## Appendix: Interpolating spin and spin–velocity products in bcc metals

### Definitions and the interpolation formula

Let $|\mathbf R j\rangle$ be orthonormal Wannier functions, and let their span be invariant under the Hamiltonian $H$, as it is for an isolated group of bands. With $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$, define

$$|u_j^W\rangle=\sum_{\mathbf R}e^{-i\mathbf k\cdot(\mathbf r-\mathbf R)}|\mathbf R j\rangle ,\qquad H_{\mathbf k}|u_j^W\rangle=\sum_i|u_i^W\rangle h_{ij}. \tag{1}$$

Inner products of cell-periodic functions extend over one cell. The operator $s$ is a Pauli spin component, so the spin is $\hbar s/2$. It commutes with $\mathbf r$, and its matrix is

$$s^W_{ij}=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle\mathbf 0i|s|\mathbf Rj\rangle,\qquad s^H=U^\dagger s^WU, \tag{2}$$

where $U$ diagonalises $h$. The velocity obeys $\hbar v_\alpha=\partial_\alpha H_{\mathbf k}$, with $\partial_\alpha=\partial/\partial k_\alpha$. Differentiating the second relation in (1) and multiplying by $\langle u_i^W|s$ gives, in matrix form,

$$K_\alpha^W\equiv\hbar\langle u^W|s v_\alpha|u^W\rangle=s^W\partial_\alpha h+B_\alpha h-C_\alpha . \tag{3}$$

The last two terms need their own real-space matrices:

$$B_{\alpha,ij}=\langle u_i^W|s|\partial_\alpha u_j^W\rangle=-i\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle\mathbf 0i|s(r_\alpha-R_\alpha)|\mathbf Rj\rangle,$$

$$C_{\alpha,ij}=\langle u_i^W|sH_{\mathbf k}|\partial_\alpha u_j^W\rangle=-i\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle\mathbf 0i|sH(r_\alpha-R_\alpha)|\mathbf Rj\rangle .$$

The band matrix is $U^\dagger K_\alpha^WU$. For a differentiable band $m$ with energy $E_m$, the same steps applied to $|u_m\rangle$ give

$$\hbar\langle u_n|sv_\alpha|u_m\rangle=s_{nm}\partial_\alpha E_m+E_m\langle u_n|s|\partial_\alpha u_m\rangle-\langle u_n|sH_{\mathbf k}|\partial_\alpha u_m\rangle. \tag{4}$$

Let $P$ project on the Wannier space at $\mathbf k$ and let $Q=1-P$. Then $PsvP=(PsP)(PvP)+PsQvP$. Multiplying the interpolated matrices of $s$ and $v$ therefore omits

$$M_{nm}=\hbar\langle u_n|sQv_\alpha|u_m\rangle=\sum_{l\in Q}s_{nl}(E_m-E_l)\langle u_l|\partial_\alpha u_m\rangle . \tag{5}$$

The second form follows by projecting $\hbar v_\alpha|u_m\rangle$ on $\langle u_l|$. The omission vanishes if $QsP=0$, that is, if $s$ does not lead out of the Wannier space.

### A bcc model with one retained band

Consider a model metal on the bcc lattice with cubic lattice constant $a$ and two orbitals, $e$ and $o$, per site. Its parameters are not fitted to any real metal. Each orbital hops to the eight nearest neighbours, and hopping between unlike orbitals is assumed absent. On-site spin–orbit coupling is assumed to join $|e\uparrow\rangle$ to $|o\downarrow\rangle$ with strength $\lambda>0$. The position operator is assumed diagonal in the orbital basis, with the site coordinates as its entries.

On the line $\mathbf k=(q,0,0)$ from $\Gamma$ ($q=0$) to $H$ ($q=2\pi/a$), put $x=qa/2$. In the basis $(|e\uparrow\rangle,|o\downarrow\rangle)$,

$$H=-W\cos x+\begin{pmatrix}-g&\lambda\\ \lambda&g\end{pmatrix},\qquad g=D-\tau\cos x,\qquad s=\begin{pmatrix}1&0\\0&-1\end{pmatrix}. \tag{6}$$

Here $s$ is the $z$ component, $D\ge0$ is half the difference of the site energies, $\tau>0$ is the amplitude of the half-splitting, and $W$ is the amplitude of the mean energy. The zero of energy is the mean site energy. The time-reversed sector has $\lambda\to-\lambda$ and $s\to-s$; its omission has the same magnitude and the opposite sign.

With $\rho=\sqrt{g^2+\lambda^2}$, the lower band is $E_-=-W\cos x-\rho$. Set $\cos2\theta=g/\rho$ and $\sin2\theta=\lambda/\rho$. The eigenvectors are $u_-=(\cos\theta,-\sin\theta)$ and $u_+=(\sin\theta,\cos\theta)$, so

$$s_{--}=\frac g\rho,\qquad s_{-+}=\frac\lambda\rho .$$

Keep the lower band alone as the Wannier space. Since $\partial_qH=(a/2)\sin x\,(W-\tau s)$ and $s^2=1$, the full product and its omitted part are

$$K=\frac a2\sin x\left(W\frac g\rho-\tau\right),\qquad M=-\frac a2\tau\sin x\,\frac{\lambda^2}{g^2+\lambda^2}. \tag{7}$$

If both orbitals with both spins are kept, $Q=0$ within the model and $M=0$. Because $K$ is real, the symmetrised product $\hbar\langle sv+vs\rangle/2$ has the same value $K$ and the same omission $M$.

### Dimensional analysis

$K$ and $M$ are energies times lengths; division by $\hbar$ gives velocities. The parameters $a,\tau,D,\lambda,W$ leave

$$\frac{K}{a\tau}=F\!\left(qa,\frac D\tau,\frac\lambda\tau,\frac W\tau\right),\qquad \frac{M}{a\tau}=G\!\left(qa,\frac D\tau,\frac\lambda\tau\right).$$

Thus $W$ drops out of the omission. At fixed $qa$ and fixed energies, both quantities are proportional to $a$.

A measure for the whole line is the mean magnitude $\Omega=(a/2\pi)\int_0^{2\pi/a}|M|\,dq$. On this line $dg=\tau\sin x\,dx$, and $g$ runs from $D-\tau$ to $D+\tau$. Hence

$$\Omega=\frac{a\tau}{\pi}\Phi,\qquad \Phi=\frac{\lambda}{2\tau}\left[\arctan\frac{D+\tau}{\lambda}-\arctan\frac{D-\tau}{\lambda}\right]. \tag{8}$$

$\Phi$ is the average of $\lambda^2/(g^2+\lambda^2)$ over a uniform distribution of $g$, so $0<\Phi<1$.

### Small and large spin–orbit coupling

For small $\lambda$, use $\arctan y=\pm\pi/2-1/y+1/(3y^3)-\dots$, with the sign of $y$. For large $\lambda$, use $\arctan y=y-y^3/3+\dots$. Equation (8) becomes:

| Regime | $\Phi$ with its leading correction |
|---|---|
| $\lambda\to0$, $D<\tau$ (orbital levels cross) | $\dfrac{\pi\lambda}{2\tau}\left[1-\dfrac{2\lambda\tau}{\pi(\tau^2-D^2)}\right]$ |
| $\lambda\to0$, $D=\tau$ (levels touch at $\Gamma$) | $\dfrac{\pi\lambda}{4\tau}\left[1-\dfrac{\lambda}{\pi\tau}\right]$ |
| $\lambda\to0$, $D>\tau$ (levels separate) | $\dfrac{\lambda^2}{D^2-\tau^2}\left[1-\dfrac{\lambda^2(3D^2+\tau^2)}{3(D^2-\tau^2)^2}\right]$ |
| $\lambda\to\infty$ | $1-\dfrac{3D^2+\tau^2}{3\lambda^2}$ |

The exponent changes from one to two when the crossing disappears. Equating each small-$\lambda$ leading term with the saturation value 1 places the crossover at

$$\lambda_\times=\frac{2\tau}{\pi}\;(D<\tau),\qquad \frac{4\tau}{\pi}\;(D=\tau),\qquad \sqrt{D^2-\tau^2}\;(D>\tau). \tag{9}$$

At fixed small $\lambda$, the change from crossing to separate levels has the width $|D-\tau|\sim\lambda$, because there the second arctangent in (8) changes sign.

The linear law comes from a narrow window. At $g=0$ the interpolated spin $s_{--}$ vanishes, and so does the product of interpolated matrices. The full element is then $K=M=-(a/2)\sqrt{\tau^2-D^2}$, independent of $\lambda$. The weight $\lambda^2/(g^2+\lambda^2)$ falls to one half at $|g|=\lambda$. Linearising $g$ about the crossing gives the half-width

$$\delta q=\frac{2\lambda}{a\sqrt{\tau^2-D^2}} . \tag{10}$$

Weaker coupling thus narrows the window in which the product fails and leaves the error at its centre unchanged.

### The other energies

**Site splitting $D$.** Expansion of (8) for small and large $D$, with the other parameters fixed, gives

$$\Phi\simeq\frac\lambda\tau\arctan\frac\tau\lambda-\frac{\lambda^2D^2}{(\lambda^2+\tau^2)^2},\qquad \Phi\simeq\frac{\lambda^2}{D^2}\left[1+\frac{\tau^2-\lambda^2}{D^2}\right].$$

For $\lambda\ll\tau$ the leading forms are $\pi\lambda/2\tau$ and $\lambda^2/D^2$, with the change of regime at $D\approx\tau$. For $\lambda\gg\tau$ they are 1 and $\lambda^2/D^2$, which meet at $D=\lambda$.

**Dispersion difference $\tau$.** For small $\tau$, a Taylor expansion about $g=D$ yields

$$\Phi\simeq\frac{\lambda^2}{\lambda^2+D^2}\left[1+\frac{\tau^2(3D^2-\lambda^2)}{3(\lambda^2+D^2)^2}\right],$$

so $\Omega$ grows linearly with $\tau$. For large $\tau$,

$$\Omega\simeq\frac{a\lambda}{2}\left[1-\frac{2\lambda}{\pi\tau}\right],$$

and the mean omission saturates at $a\lambda/2$. For $D=0$, the two leading forms $a\tau/\pi$ and $a\lambda/2$ meet at $\tau=\pi\lambda/2$.

**Mean dispersion $W$.** Where $\sin x\ne0$ and $K\ne0$, equation (7) gives the relative omission

$$\frac MK=\frac{\tau\lambda^2/\rho^2}{\tau-Wg/\rho}. \tag{11}$$

For small $W$ it is $(\lambda^2/\rho^2)(1+Wg/\tau\rho)$. For large $|W|$ and $g\ne0$ it is $-(\tau\lambda^2/Wg\rho)(1+\tau\rho/Wg)$. The crossover is at $|W|=\tau\rho/|g|$. If $Wg>0$, the full element $K$ vanishes at this point while $M$ does not, so a relative error is undefined there.

### Range of the real-space matrices

On the line, $e^{i\mathbf k\cdot\mathbf R}=e^{inx}$ for all sites in the plane $R_x=na/2$. The Fourier coefficients of $g/\rho$ are therefore the spin matrix elements summed over such planes. The function $g/\rho$ is analytic in $x$ up to the branch points $g=\pm i\lambda$. Writing these points as $x=\xi\pm i\kappa$ gives $\cos\xi\cosh\kappa=D/\tau$ and $|\sin\xi|\sinh\kappa=\lambda/\tau$. Eliminating $\xi$ gives

$$\cosh\kappa=\frac{\sqrt{(D+\tau)^2+\lambda^2}+\sqrt{(D-\tau)^2+\lambda^2}}{2\tau}. \tag{12}$$

Shifting the Fourier contour shows that the coefficients fall at the exponential rate $\kappa$ per plane, so the decay length is $L=a/2\kappa$. The matrix $B=(a/2)\lambda^2\tau\sin x/(2\rho^3)$ and $C=E_+B$, with $E_+=-W\cos x+\rho$, have the same branch points and hence the same rate. Expansion of (12) gives:

| Regime | $\kappa$ with its leading correction |
|---|---|
| $\lambda\to0$, $D<\tau$ | $\dfrac{\lambda}{\sqrt{\tau^2-D^2}}\left[1-\dfrac{\lambda^2(\tau^2+2D^2)}{6(\tau^2-D^2)^2}\right]$ |
| $\lambda\to0$, $D=\tau$ | $\sqrt{\dfrac\lambda\tau}\left[1+\dfrac{\lambda}{12\tau}\right]$ |
| $\lambda\to0$, $D>\tau$ | $\operatorname{arcosh}\dfrac D\tau+\dfrac{\lambda^2D}{2(D^2-\tau^2)^{3/2}}$ |
| $\lambda\to\infty$ | $\ln\dfrac{2\lambda}{\tau}+\dfrac{2D^2+\tau^2}{4\lambda^2}$ |

For crossing levels, the leading forms satisfy $L\,\delta q=1$: the decay length of the plane sums is inversely proportional to the window width.

### Numbers for the model metal

The assumed parameters are $a=$ 0.32 nm, $\tau=$ 1 eV and $\lambda=$ 0.2 eV. Three assumed values of $D$ cover the three small-coupling regimes.

| Quantity | Crossing | Touching | Separate |
|---|---|---|---|
| $D$ (eV) | 0.4 | 1 | 2 |
| $\lambda_\times$ from (9) (eV) | 0.637 | 1.27 | 1.73 |
| $\Phi$ from (8) | 0.268 | 0.147 | 0.0131 |
| $\Phi$, leading term | 0.314 | 0.157 | 0.0133 |
| $\Phi$, with correction | 0.267 | 0.147 | 0.0131 |
| $\Omega$ (eV nm) | 0.0273 | 0.0150 | 0.00133 |
| $\Omega/\hbar$ (m/s) | 4.14 × 10⁴ | 2.28 × 10⁴ | 2020 |
| $\kappa$ from (12) | 0.216 | 0.454 | 1.32 |
| $L$ (nm) | 0.742 | 0.352 | 0.121 |

All three cases lie below their crossover coupling. The mean omission with crossing levels is 20.5 times that with separate levels.

The plot below shows $\Phi$ from (8) against $\lambda$ for the three values of $D$ at fixed $\tau=$ 1 eV, with the leading small-$\lambda$ terms for crossing and separate levels. On the logarithmic axes the curves for crossing and touching levels start with slope 1 and the curve for separate levels with slope 2, and all three bend over towards the saturation value 1. Each leading term reaches this value at its $\lambda_\times$.

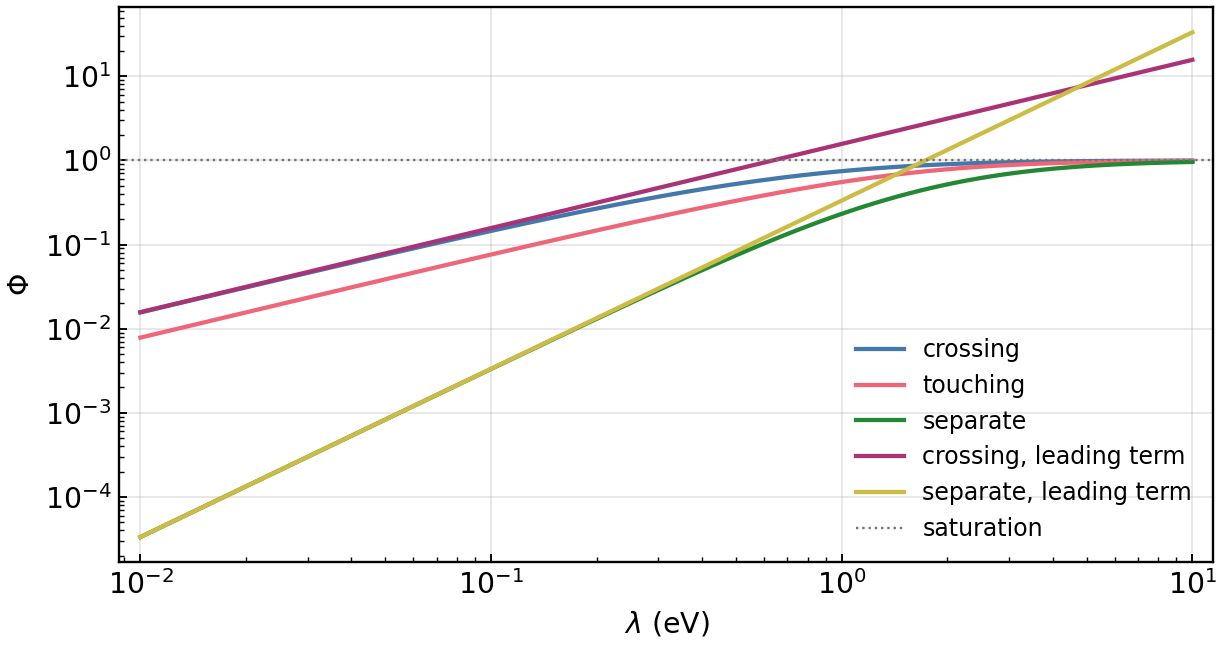

At the crossing itself, $|K|=|M|=$ 0.147 eV nm, and the half-width (10) is 1.36 nm$^{-1}$. For the separate levels and an assumed $W=$ 3 eV, equation (11) at the midpoint $x=\pi/2$ gives $M/K=$ −0.00499. These values belong to the one-band Wannier space; enlarging it to both orbitals with both spins sets the omission to zero at every $\lambda$.